# Oral examination: a buried barrier

A metal on n-type silicon holds back electrons with a barrier, here 0.55 eV. A thin acceptor-doped layer under the metal can raise it by moving the electron-energy maximum inside the silicon, to depth $x_m$. The map is calculated from the fixed dopant charges alone, at 300 K and zero bias, with $10^{16}$ donors per cm³ behind the layer.

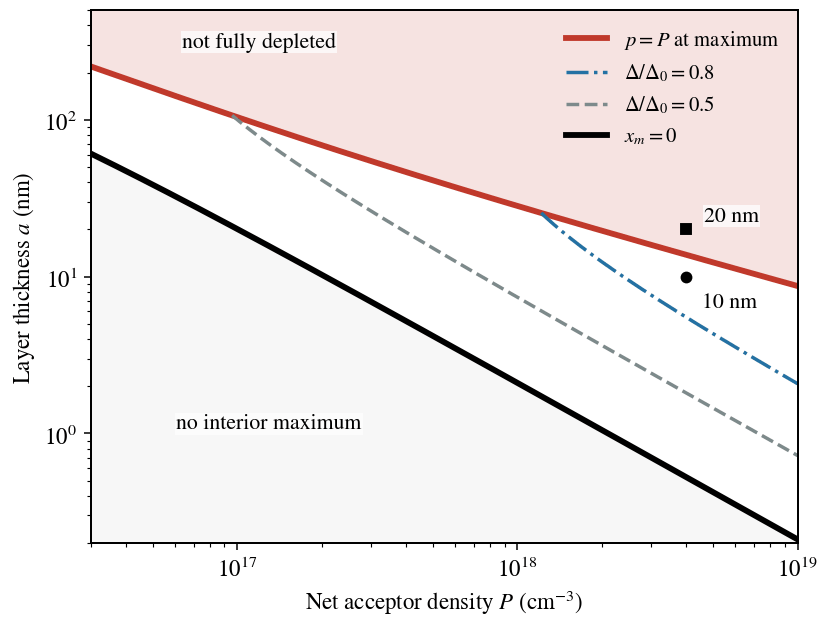

## Paying off the donors

**Examiner:** Start with the black line. What does its slope say?

**Student:** Ten times the doping $P$ needs a layer ten times thinner. So the product $Pa$ is fixed: a number of acceptors per area.

**Examiner:** Which number?

**Student:** At $10^{18}$ cm⁻³ I read about 2 nm, so $2\times10^{11}$ cm⁻². That must match the positive donors uncovered behind the layer. Dividing by their density gives $2\times10^{-5}$ cm: about 200 nm of depleted silicon. Below the line, the acceptors only weaken the donors' field, and the highest point stays at the metal.

**Examiner:** Now the grey dashed line. $\Delta$ is the actual rise, and $\Delta_0$ the rise if no acceptors were needed to balance donors.

**Student:** Half the rise is lost, so half the acceptors balance donors. The dashed line marks twice the black line's thickness.

**Examiner:** Compare them at the right edge.

**Student:** About 0.7 nm against 0.2 nm. That is more than three times, so fewer than a third of the acceptors balance donors. Yet half the rise is gone?

**Examiner:** What does the rise depend on, besides charge?

**Student:** Distance. Only the acceptors between the metal and $x_m$ build the rise, and both their number and their depth scale with $x_m$. So $\Delta/\Delta_0=(x_m/a)^2$. Half the rise means $x_m/a=0.71$, leaving 29% for the donors. And $1/0.29\approx3.4$, as the lines show.

## Where holes step in

**Examiner:** Why does the red line fall less steeply than the black?

**Student:** It marks an energy limit. There the maximum is high enough for the hole density $p$ to equal $P$, so the layer can't be free of carriers. The rise needed to get there changes little with doping, and it grows roughly as $Pa^2$. Ten times the doping therefore thins the layer only by about $\sqrt{10}$. Black counts charge, red counts charge times distance, so the white wedge opens to the right.

**Examiner:** Could a fully depleted layer with $P=5\times10^{17}$ cm⁻³ keep 80% of $\Delta_0$?

**Student:** No. Follow the blue line up to where it ends on the red one: that doping is the minimum, and yours lies to its left.

**Examiner:** And the two black markers?

**Student:** Same doping, but the circle keeps over 80% while still depleted. At the square, holes fill part of the layer, and extra thickness no longer buys height as $a^2$.

**Examiner:** Is the change sudden at the red line?

**Student:** No, holes begin to matter slightly below it. The line marks where full depletion must already have failed.